# Pulsed bias on germanium: periodic coverage and etch per cycle

## 1. Model and conventions

A model germanium surface sits in a chlorine plasma. The source runs continuously and the bias is switched.

- $N$: sites per area. $\theta$: fraction of sites covered by chlorine.
- $a$: adsorption rate per **empty site**, in s⁻¹, equal in both phases.
- $b$: ion-driven removal rate per **covered site**, in s⁻¹, with bias on. With bias off, removal is zero.
- One removal event takes away one Ge atom and leaves one empty site.
- $t_\text{on}$, $t_\text{off}$: phase durations. Period $T=t_\text{on}+t_\text{off}$, duty $D=t_\text{on}/T$, frequency $f=1/T$.
- $a$ and $b$ are constant within a phase, switching is abrupt, and all sites are equivalent.

Link to fluxes: let $\Gamma_n$ be the neutral flux, $S$ its sticking probability on an empty surface, $\Gamma_i$ the ion flux with bias on, and $Y$ the number of Ge atoms removed per ion at full coverage. One sticking event covers one site. Then

$$a=\frac{S\Gamma_n}{N},\qquad b=\frac{Y\Gamma_i}{N}.$$

The division by $N$ turns a rate per area into a rate per site.

Abbreviations:

$$s=\frac{a}{a+b},\qquad P=e^{-(a+b)t_\text{on}},\qquad Q=e^{-a t_\text{off}}.$$

Wanted: $M$, the number of Ge atoms removed per area and bias cycle in the periodic state.

### Numbers for the model

| Quantity | Value | Status |
|---|---|---|
| $N$ | 6 × 10¹⁴ cm⁻² | assumed |
| Ge atoms per volume, $n$ | 4.4 × 10²² cm⁻³ | assumed |
| $\Gamma_n$ | 1.2 × 10¹⁷ cm⁻² s⁻¹ | assumed |
| $S$ | 0.3 | assumed |
| $\Gamma_i$ | 3 × 10¹⁶ cm⁻² s⁻¹ | assumed |
| $Y$ | 2 | assumed |
| $t_\text{on}$ | 4 ms | given |
| $t_\text{off}$ | 6 ms | given |

These give $a=$ 60 s⁻¹, $b=$ 100 s⁻¹, $f=$ 100 Hz and $D=$ 0.400. All numerical results below belong to this model.

## 2. An attempt — WRONG

**This attempt contains an error, and its final formula is false.**

**A1.** Coverage kinetics:

$$\dot\theta=a(1-\theta)-b\theta\ \text{(on)},\qquad \dot\theta=a(1-\theta)\ \text{(off)}.$$

**A2.** Let $\theta_0$ be the coverage at the start of the on-phase. During that phase

$$\theta(t)=s+(\theta_0-s)e^{-(a+b)t}.$$

**A3.** Requiring the coverage to repeat after one period gives

$$\theta_0-s=\frac{(1-s)(1-Q)}{1-PQ}.$$

**A4.** At full coverage the surface loses $Nb$ atoms per area and time. The number of covered sites per area is $N\theta$. Multiply the two:

$$J_\text{wrong}(t)=(Nb)(N\theta)=N^2b\,\theta(t).$$

**A5.** Integrate over the on-phase:

$$M_\text{wrong}=N^2b\left[s\,t_\text{on}+\frac{(1-s)(1-P)(1-Q)}{(a+b)(1-PQ)}\right].\qquad\textbf{(wrong)}$$

**A6.** With lengths in nm and the units dropped, the formula yields the number 8.58. Read as atoms per nm² and divided by $n$, this becomes a depth of 0.195 nm per cycle.

## 3. The symptom

**Units.** The bracket is a time and $b$ is an inverse time, so their product is a pure number. Hence $M_\text{wrong}$ has the unit of $N^2$, which is length⁻⁴. Atoms per area need length⁻².

**Additivity.** Divide the sites into two groups with densities $N_1$ and $N_2$, both with the same $a$ and $b$. The atoms removed from the groups must add up. The attempt gives

$$(N_1+N_2)^2-(N_1^2+N_2^2)=2N_1N_2$$

times a common positive factor as a surplus. No atoms correspond to it. This test works in every system of units.

**Supply.** In the periodic state, the number of sites covered per cycle equals the number emptied. Covering proceeds at the rate $Na(1-\theta)\le Na$ per area, so

$$M\le NaT.$$

For the model, the ceiling is 3.60 nm⁻². The number in A6, read as atoms per nm², exceeds it: the surface would lose more atoms than the chlorine supply permits.

The supply comparison uses a number stripped of its units, so its outcome depends on the chosen length unit. The first two tests do not have this dependence.

## 4. The faulty line

The fault is in **A4**. The product $Nb$ is already a rate per area:

$$Nb=N\,\frac{Y\Gamma_i}{N}=Y\Gamma_i.$$

It counts all $N$ sites, each losing atoms at the rate $b$. At partial coverage the count is reduced by the **fraction** $\theta$. Multiplying by the **density** $N\theta$ counts the sites a second time.

Two correct ways to write the line:

- rate per covered site × covered sites per area: $b\cdot N\theta$;
- rate per area at full coverage × covered fraction: $Nb\cdot\theta$.

Both give $J=Nb\,\theta$. The attempt took the first factor from the second way and the second factor from the first way.

Lines A1 to A3 stand. They concern a fraction and contain no $N$ beyond the one inside $a$ and $b$.

## 5. Mended derivation

**Step 1: count sites.** Let $\sigma=N\theta$ be the covered sites per area. With bias on,

$$\dot\sigma=a(N-\sigma)-b\sigma.$$

Division by $N$ gives $\dot\theta=a(1-\theta)-b\theta$. The loss term of the site balance is also the removal flux:

$$J=b\sigma=Nb\,\theta.$$

**Step 2: on-phase.** The stationary value of the on-equation is $s=a/(a+b)$. The deviation from it decays at the rate $a+b$. With $u=\theta_0-s$,

$$\theta(t)=s+u\,e^{-(a+b)t},\qquad \theta_1=s+uP,$$

where $\theta_1$ is the coverage at the end of the on-phase.

**Step 3: off-phase.** The empty fraction decays at the rate $a$. After $t_\text{off}$ the next on-phase starts with an empty fraction

$$1-\theta_0=(1-\theta_1)Q.$$

**Step 4: close the cycle.** Insert $\theta_0=s+u$ and $\theta_1=s+uP$:

$$1-s-u=Q(1-s-uP).$$

Collect the terms in $u$:

$$u(1-PQ)=(1-s)(1-Q),\qquad u=\frac{(1-s)(1-Q)}{1-PQ}.$$

For positive rates and durations $0<PQ<1$, so the solution is unique. It is also reached from any initial coverage: a deviation of $\theta_0$ from the periodic value is multiplied by $P$ in the on-phase and by $Q$ in the off-phase, hence by $PQ$ per cycle. In the model $PQ=$ 0.368, and after 5 cycles a fraction 0.00674 of the initial deviation remains.

**Step 5: integrate the flux.**

$$M=Nb\int_0^{t_\text{on}}\theta\,dt=Nb\left[s\,t_\text{on}+u\,\frac{1-P}{a+b}\right].$$

With $u$ from step 4:

$$\boxed{M=Nb\left[s\,t_\text{on}+\frac{(1-s)(1-P)(1-Q)}{(a+b)(1-PQ)}\right]}$$

The first term is the removal at the stationary on-coverage. The second is the extra removal fed by chlorine stored during the off-phase.

**Step 6: check by the chlorine balance.** Integrate $\dot\theta$ over a whole period. The net change is zero, so

$$b\int_\text{on}\theta\,dt=a\int_\text{on+off}(1-\theta)\,dt.$$

The right side, evaluated with steps 2 to 4, reproduces the boxed formula divided by $N$.

**Model values.**

| Quantity | Value |
|---|---|
| $s$ | 0.375 |
| $\theta_0$, start of on-phase | 0.674 |
| $\theta_1$, end of on-phase | 0.533 |
| $M$ | 1.43 nm⁻² |
| $M/N$ | 0.238 |
| depth per cycle, $d=M/n$ | 0.0325 nm |

The value of $M$ lies below the supply ceiling of section 3.

## 6. Size of the error

The ratio of the two formulas is

$$\frac{M_\text{wrong}}{M}=N.$$

This ratio has a unit. As a bare number it changes with the length unit used when the units were dropped:

| Length unit | False factor | Depth per cycle read off, in nm |
|---|---|---|
| nm | 6 | 0.195 |
| cm | 6 × 10¹⁴ | 1.95 × 10¹³ |
| m | 6.00 × 10¹⁸ | 1.95 × 10¹⁷ |

The correct depth per cycle is 0.0325 nm in all three rows.

**Consequence for a recipe.** A planar recess of 60 nm is to be etched in the periodic state.

- The wrong formula, evaluated in nm, asks for 308 cycles.
- The correct formula asks for 1846 cycles.
- Stopping at the wrong count leaves a recess of 10 nm.

The relative error of the predicted depth per cycle is 500 %.

## 7. Dependence on pulse frequency

Hold $D$, $a$ and $b$ fixed and vary $f$. Set

$$x=\frac{(a+b)D}{2f},\qquad y=\frac{a(1-D)}{2f},$$

so that $P=e^{-2x}$ and $Q=e^{-2y}$. Then

$$\frac{(1-P)(1-Q)}{1-PQ}=\frac{2\sinh x\,\sinh y}{\sinh(x+y)}=\frac{2}{\coth x+\coth y}.$$

The mean removal rate per area is

$$fM=Nb\left[sD+\frac{1-s}{a+b}\,\frac{2f}{\coth x+\coth y}\right].$$

**The rate rises with frequency.** Both $x$ and $y$ are proportional to $T=1/f$. The denominator that remains after moving $f$ below the line is $T\coth x+T\coth y$. Each term is a positive constant times $z\coth z$, with $z=x$ or $z=y$, and

$$\frac{d}{dz}(z\coth z)=\frac{\sinh 2z-2z}{2\sinh^2 z}>0\qquad(z>0).$$

A longer period therefore enlarges the denominator and lowers the mean rate, for $0<D<1$.

**Slow pulsing.** For $f\to0$, $P$ and $Q$ tend to zero. Since $b/(a+b)=1-s$,

$$M\to N\left[b\,s\,t_\text{on}+(1-s)^2\right],\qquad fM\to N\,\frac{abD}{a+b}.$$

**Fast pulsing.** For $f\to\infty$, $\coth x\to1/x$ and $\coth y\to1/y$. The coverage becomes constant in time:

$$\theta\to\frac{a}{a+bD},\qquad fM\to N\,\frac{abD}{a+bD}.$$

This is the stationary coverage for a removal rate averaged over the period.

Pulse frequency $f$ is varied in the plot of the model's mean etch rate $fM/n$, with $D=$ 0.400, $a=$ 60 s⁻¹ and $b=$ 100 s⁻¹ held fixed. The rate climbs from the slow-pulsing limit to the fast-pulsing limit, and most of the rise lies between 1 and 100 Hz.

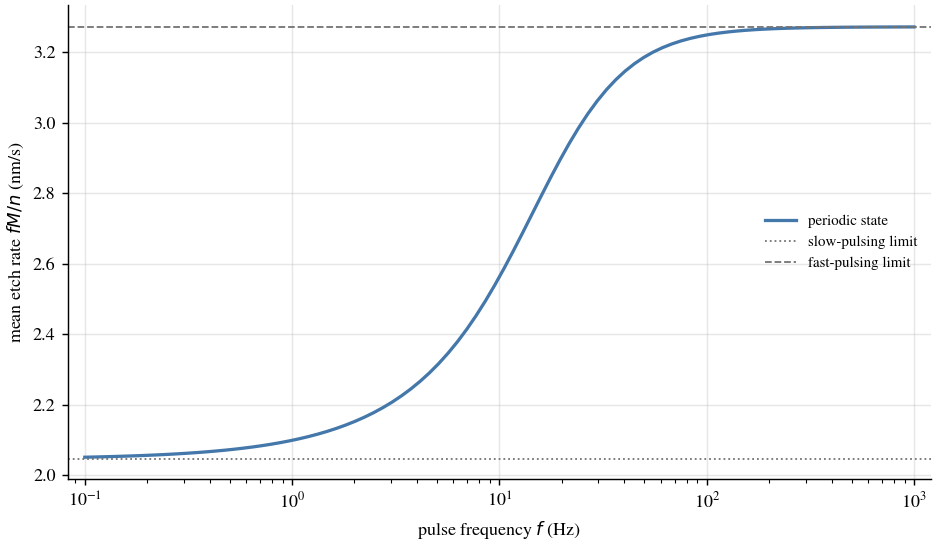

At $D=$ 0.400 the model gives:

| $f$ in Hz | Depth per cycle in nm | Mean etch rate in nm/s |
|---|---|---|
| $\to0$ | – | 2.045 |
| 1 | 2.10 | 2.099 |
| 10 | 0.256 | 2.563 |
| 100 | 0.0325 | 3.250 |
| 1000 | 0.00327 | 3.272 |
| $\to\infty$ | – | 3.273 |

## 8. Exercises with solutions

**E1. Rate ratio without $N$.** Let $r$ be the fast-pulsing mean rate divided by the slow-pulsing one, at the same $D$. Find $b/a$.

*Solution.* The two limits give

$$r=\frac{a+b}{a+bD}.$$

Hence $b(1-rD)=a(r-1)$ and

$$\frac ba=\frac{r-1}{1-rD}.$$

The denominator is positive, because $1-rD=a(1-D)/(a+bD)$. The site density cancels from $r$. A surplus factor $N$ in both rates cancels too, so this ratio cannot reveal the slip of section 2.

**E2. Off-time for a chosen refill.** At fixed $t_\text{on}$, the stored-chlorine term grows with $t_\text{off}$ towards its value at $Q=0$. Which $t_\text{off}$ brings it to a fraction $\varphi$ of that value?

*Solution.* The fraction is

$$\varphi=\frac{1-Q}{1-PQ}\quad\Rightarrow\quad Q=\frac{1-\varphi}{1-\varphi P}.$$

With $Q=e^{-at_\text{off}}$,

$$t_\text{off}=\frac1a\ln\frac{1-\varphi P}{1-\varphi}.$$

For $\varphi=$ 0.9 and the model's $t_\text{on}$ this is 27.7 ms.

**E3. Bias left on.** Let $t_\text{off}\to0$ at fixed $t_\text{on}$. Find the mean removal rate.

*Solution.* Now $Q\to1$, so the stored-chlorine term vanishes, and $T\to t_\text{on}$. The mean rate is

$$\frac MT\to Nbs=N\,\frac{ab}{a+b}.$$

In terms of fluxes this reads

$$\frac{S\Gamma_n\,Y\Gamma_i}{S\Gamma_n+Y\Gamma_i}.$$

At fixed fluxes the site density drops out of the continuous rate. With the extra factor from A4, the result would still be proportional to $N$.